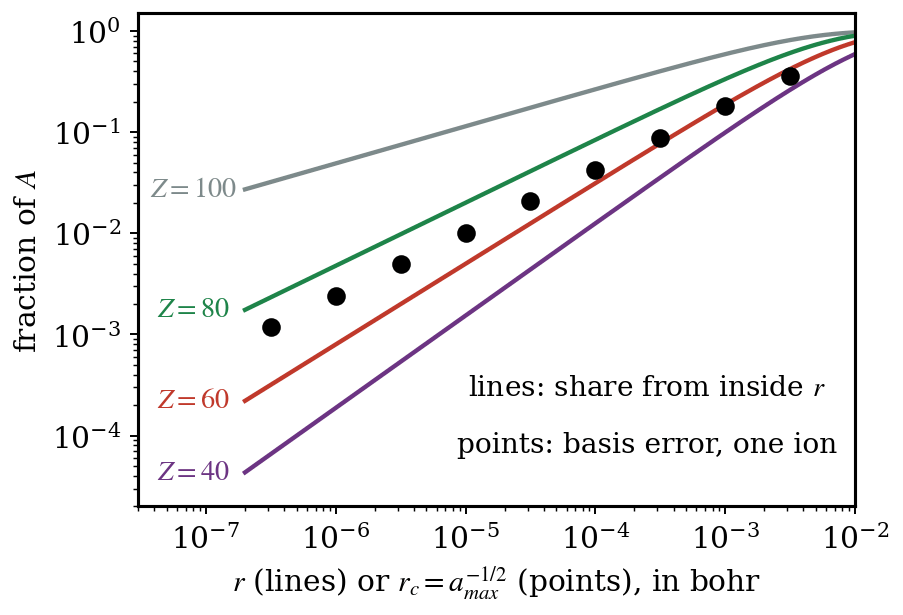

**Examiner:** The lines show how much of the magnetic hyperfine constant $A$ of a one-electron 1s ion comes from inside radius $r$. They follow from the Dirac equation with a point charge and a point magnetic dipole as the nucleus. The black points belong to one ion in the same model, solved in a Gaussian basis: they give the size of the relative error in $A$ when the largest exponent is $a_{max}$. I have kept back its nuclear charge. What is $Z$?

**Student:** On the left the points run between the red and green lines. I would say about 70.

**Examiner:** Apply the same rule to the rightmost point.

**Student:** That one lies between purple and red, so $Z$ would be below 60. One ion can't have both charges. The height doesn't fix $Z$.

**Examiner:** Why should it not?

**Student:** The horizontal axis means two things. For the lines, $r$ is a true radius. For the points, $r_c=a_{max}^{-1/2}$ is only a length scale of the tightest Gaussian. Had we defined it as twice that, every point would move sideways by the same distance, with the ion unchanged.

**Examiner:** What survives such a shift?

**Student:** The slope, on logarithmic axes. Near a point nucleus both radial functions, large and small, go as $r^\gamma$, with $\gamma=\sqrt{1-(Z\alpha)^2}$ and $\alpha\approx1/137$. The hyperfine operator adds $r^{-2}$, so the share from inside $r$ grows as

$$\int_0^r r'^{\,2\gamma-2}\,dr'\propto r^{2\gamma-1}.$$

**Examiner:** That is the slope of the lines. Why should the error of a basis share it?

**Student:** Close to the nucleus the equations have no length of their own. If the exponents form a geometric series, the tight end of the basis brings in only $r_c$. The error must then scale as $r_c^{2\gamma-1}$.

**Examiner:** They do form such a series. Now measure.

**Student:** I stay in the lower left, because the lines bend towards 1 at the upper right. From the point at $10^{-5}$ to the one at $10^{-6}$ bohr, the error falls by a factor of about 4.2. The slope is $\log_{10}4.2\approx0.62$, so $\gamma\approx0.81$ and

$$Z\approx137\sqrt{1-0.81^2}\approx80.$$

**Examiner:** How firm is that?

**Student:** A 5% misreading of the factor changes the slope by 0.02 and $Z$ by about 2. There is also a check without arithmetic: the line labelled $Z=80$ should keep a constant vertical distance from the points on the left. It does.

**Examiner:** Then use the sideways distance too. How far must you slide the points to put them on that line?

**Student:** To the left, by nearly one spacing between neighbouring points. The spacing is half a decade, a factor of about 3. So in this basis the error is as large as the share of $A$ from inside roughly $r_c/3$.

**Examiner:** Is that where the error arises?

**Student:** Not all of it, necessarily. A poor solution at the tight end also disturbs the wave function farther out, and that contribution scales with the same power. The slope can't separate the two.

**Examiner:** Would a real nucleus of this charge continue the row of points to the left?

**Student:** No. Its radius is about $10^{-4}$ bohr. Once the basis resolves distances below that, the spread-out charge and magnetization remove the power law. The far-left points reveal $Z$ so cleanly because the model nucleus has no size.

**Examiner:** Last question. Within this model, what would one more decimal digit in $A$ cost for your ion, and what for $Z=100$?

**Student:** For mine, $1/0.62\approx1.6$ decades in $r_c$. Since $a_{max}=r_c^{-2}$, that is 3.2 decades in the exponent. For $Z=100$ I take the slope from the straight part of the grey line, about 0.37. If the same scaling holds there, the digit costs about 5.4 decades in the exponent.